# Via depth at which suppressor starvation activates the floor

## Result

A cylindrical via of radius $R$ and depth $L$ is open to a copper bath at $z=0$ and closed by its floor at $z=L$. Its passive walls and floor consume suppressor at the same constant flux $s$. The steady suppressor concentration is then

$$C(z)=C_0-\frac{s}{D}\left[\frac{2Lz-z^2}{R}+z\right],\qquad 0\le z\le L .$$

Copper is passive where $C\ge C_c$ and active where $C<C_c$. With the supply length

$$\Lambda=\frac{D(C_0-C_c)}{s},$$

a wholly passive steady state exists if and only if $L^2/R+L\le\Lambda$. The floor is the first place to lose passivation, and it does so when the depth exceeds

$$L^*=\frac R2\left(\sqrt{1+\frac{4\Lambda}{R}}-1\right).$$

A chain with two unknown concentrations, one at half depth and one at the floor, gives the same floor condition and the same order of breakdown.

## Premises and conventions

- $C$ is the suppressor concentration averaged over the cross-section, in molecules per volume. The threshold is applied to this average.
- $C_0$ is the value held at the mouth, with $C_0>C_c\ge0$.
- Suppressor moves by diffusion alone, with uniform diffusivity $D$. It is consumed at the copper surface and not in the liquid.
- The flux $s>0$ counts molecules entering the copper per area and time. It does not depend on $C$ while the surface is passive.
- The annealed seed is modelled as a continuous copper surface with one value of $s$ on walls and floor. The via keeps its shape while the steady state is formed.

The passive leakage current density $j$, taken as a positive magnitude, is assigned wholly to the reduction of $\mathrm{Cu^{2+}}$. If $\nu$ suppressor molecules are consumed per copper ion deposited, then

$$s=\frac{\nu j}{2q},$$

where $q$ is the elementary charge.

## The two-node model

Place nodes at $z=0$, $L/2$ and $L$, with spacing $h=L/2$. The mouth node is held at $C_0$. The unknowns are $C_1$ at half depth and $C_2$ at the floor.

Each node represents the liquid nearest to it. The middle node therefore owns a wall of length $h$, and the floor node owns a wall of length $h/2$ together with the floor. The wall nearest the mouth belongs to the mouth node and is supplied directly by the bath.

Between neighbouring nodes the diffusive flux is $D$ times the concentration difference divided by $h$. Write the deficits as $u_1=C_0-C_1$ and $u_2=C_0-C_2$. Dividing each balance by the cross-section $\pi R^2$ gives

$$\frac{D}{h}\left[u_1-(u_2-u_1)\right]=\frac{2sh}{R},\qquad
\frac{D}{h}(u_2-u_1)=s+\frac{sh}{R}.$$

In matrix form,

$$\begin{pmatrix}2&-1\\-1&1\end{pmatrix}\begin{pmatrix}u_1\\u_2\end{pmatrix}
=\frac sD\begin{pmatrix}2h^2/R\\h+h^2/R\end{pmatrix}.$$

Adding the two rows gives $u_1=(s/D)(h+3h^2/R)$. The second row then gives $u_2=(s/D)(2h+4h^2/R)$. With $h=L/2$,

$$C_1=C_0-\frac sD\left(\frac{3L^2}{4R}+\frac L2\right),\qquad
C_2=C_0-\frac sD\left(\frac{L^2}{R}+L\right).$$

The second balance shows that $u_2>u_1$, so $C_2<C_1$ at every depth. As the depth is increased from one via to the next, the floor node reaches $C_c$ first, at $L^2/R+L=\Lambda$.

The middle node reaches the threshold at a larger depth, found by setting $C_1=C_c$:

$$L_{\rm mid}=\frac R3\left(\sqrt{1+\frac{12\Lambda}{R}}-1\right).$$

For $L^*<L\le L_{\rm mid}$ the passive solution violates the threshold at the floor node and satisfies it at the middle node.

A chain with one unknown, at the floor, also gives $L^2/R+L=\Lambda$, because its balance is $D(C_0-C_1)/L=s+sL/R$. It has no interior node with which to compare the floor. Two unknowns are therefore the fewest in this family that show both the critical depth and the place of first breakdown.

## Numbers for a model via

The via has radius 2.5 µm, the mouth concentration is 2.4 × 10¹⁶ cm⁻³, and the passive leakage current density is 1 A m⁻². The assumed model parameters are:

- diffusivity $D$ = 10⁻¹⁰ m² s⁻¹;
- threshold $C_c$ = 6 × 10¹⁵ cm⁻³;
- consumption ratio $\nu$ = 5 × 10⁻⁴.

These give $s$ = 1.56 × 10¹⁵ m⁻² s⁻¹ and $\Lambda$ = 1150 µm. The critical depth of the model is $L^*$ = 52.5 µm, and the middle node reaches the threshold at $L_{\rm mid}$ = 61.2 µm.

Two vias, of depths 40 µm and 60 µm, lie on either side of $L^*$. The table compares the nodes with the continuous passive profile at the same points.

| Via depth (µm) | Position $z$ (µm) | Two-node $C$ (cm⁻³) | Continuous $C$ (cm⁻³) | Threshold test |
|---|---|---|---|---|
| 40 | 20 | 1.62 × 10¹⁶ | 1.62 × 10¹⁶ | $C>C_c$ |
| 40 | 40 | 1.34 × 10¹⁶ | 1.34 × 10¹⁶ | $C>C_c$ |
| 60 | 30 | 6.68 × 10¹⁵ | 6.68 × 10¹⁵ | $C>C_c$ |
| 60 | 60 | 5.94 × 10¹⁴ | 5.94 × 10¹⁴ | $C<C_c$ |

The shallower via has a consistent passive state. In the deeper via the floor fails the test while the middle node passes it. The last two rows are the trial profile that exposes the contradiction. They do not describe the state after activation, when the consumption at the floor is no longer prescribed by the passive flux.

The suppressor concentration $C$ of the continuous passive profile is plotted against the relative position $z/L$ for these two vias and for one of depth $L^*$, with $R$ = 2.5 µm, $C_0$ = 2.4 × 10¹⁶ cm⁻³, $j$ = 1 A m⁻² and the assumed parameters listed above held fixed. Each curve is lowest at the floor, $z/L=1$, and the curve for $L^*$ just reaches $C_c$ there. The curve for the shallower via stays above the threshold, while that for the deeper via crosses it at $z/L$ = 0.53.

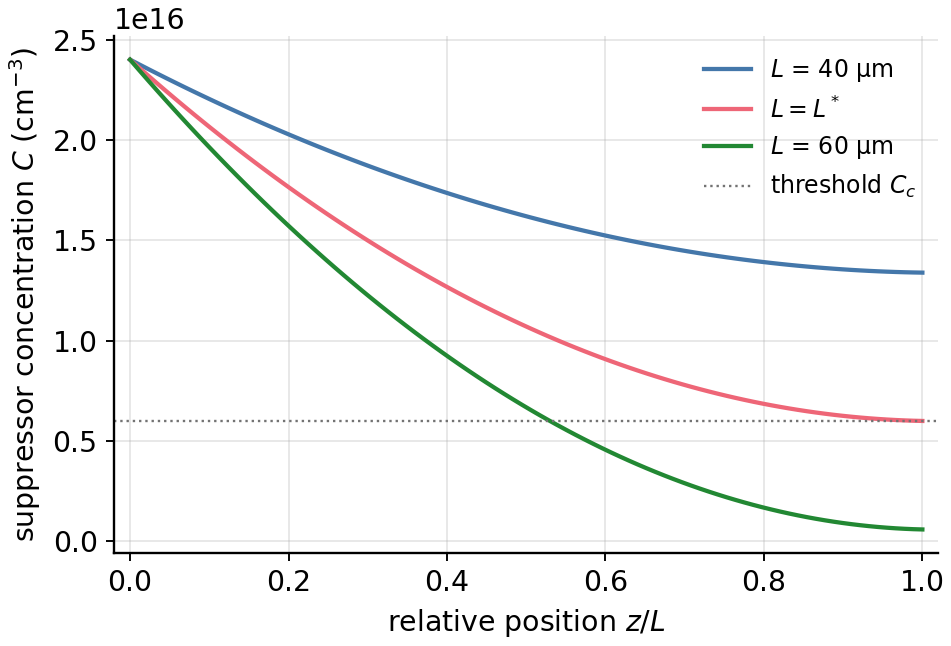

## Proof of the general statement

**Profile.** Consider the part of the via below the level $z$. In the steady state, the suppressor entering through its upper cross-section equals the amount consumed by the wall below and by the floor:

$$-\pi R^2D\frac{dC}{dz}=2\pi R(L-z)s+\pi R^2s .$$

Hence

$$-\frac{dC}{dz}=\frac sD\left[1+\frac{2(L-z)}R\right].$$

Integration from the mouth, where $C=C_0$, gives the stated profile.

**Place of first breakdown.** The bracket is at least 1 for $0\le z\le L$, so $C$ falls strictly towards the floor. Its minimum is

$$C(L)=C_0-\frac sD\left(\frac{L^2}{R}+L\right).$$

The whole surface is passive if and only if this minimum is at least $C_c$, which is the condition $L^2/R+L\le\Lambda$. At equality the floor is at the threshold and every higher point is above it.

**Critical depth.** The left side of $L^2/R+L=\Lambda$ increases with $L$, so there is one positive root. Solving $L^2+RL-R\Lambda=0$ gives the stated $L^*$.

## Why the small model agrees with the continuous one

Take $n$ equal intervals of length $h=L/n$. The link between nodes $m-1$ and $m$ supplies the floor and the wall below the midpoint of that link. This wall has length $h(n-m+\tfrac12)$. The concentration drop across the link is therefore

$$C_{m-1}-C_m=\frac{sh}{D}\left[1+\frac{2h}{R}\left(n-m+\frac12\right)\right].$$

Summing from $m=1$ to $m=k$ gives

$$C_0-C_k=\frac sD\left[\frac{2nkh^2-k^2h^2}{R}+kh\right].$$

With $L=nh$ and $z=kh$ this is the continuous profile at node $k$. The agreement holds for every $n\ge1$. The underlying reason is that the continuous flux is linear in $z$, so its value at the midpoint of a link equals its average over that link.

The continuous solution adds the position between nodes at which the passive profile crosses the threshold. For $L>L^*$, setting $C(z_c)=C_c$ gives $z_c^2-(2L+R)z_c+R\Lambda=0$. The root inside the via is

$$z_c=L+\frac R2-\sqrt{\left(L+\frac R2\right)^2-R\Lambda}.$$

As $L$ approaches $L^*$ from above, the square root tends to $R/2$ and $z_c$ tends to $L$. The region below threshold thus starts at the floor and has zero height at onset. For the via of depth 60 µm, $z_c$ = 31.8 µm, which lies between the middle node and the floor.

## Consequences for depth and leakage

**Wall and floor shares.** Of the total drop $C_0-C(L)$, the floor's own consumption causes the fraction

$$\frac{L}{L^2/R+L}=\frac{R}{L+R}.$$

At the critical depth of the model via this is 4.55 percent. The remainder comes from consumption on the walls.

**Limits.** Both terms in $L^2/R+L=\Lambda$ are positive, so $L^*<\Lambda$ and $L^*<\sqrt{R\Lambda}$. For $R/\Lambda\to\infty$ the ratio $L^*/\Lambda$ tends to 1. For $R/\Lambda\to0$ the ratio $L^*/\sqrt{R\Lambda}$ tends to 1.

**Critical leakage at fixed depth.** Substituting $s=\nu j/(2q)$ into the equality gives

$$j^*=\frac{2qD(C_0-C_c)}{\nu\,(L^2/R+L)}.$$

A wholly passive steady state requires $j\le j^*$. For the via of depth 60 µm, $j^*$ = 0.769 A m⁻², which is below the leakage current density of the model.

**Halving the leakage.** With $\nu$ and the other parameters fixed, halving $j$ doubles $\Lambda$. The new critical depth $L'$ satisfies

$$\frac{L'^2}{R}+L'=2\left(\frac{L^{*2}}{R}+L^*\right).$$

Inserting $L'=\sqrt2\,L^*$ makes the left side too small, and inserting $L'=2L^*$ makes it too large. Hence $\sqrt2\,L^*<L'<2L^*$. In the model via the critical depth rises from 52.5 µm to 74.7 µm, a factor of 1.42.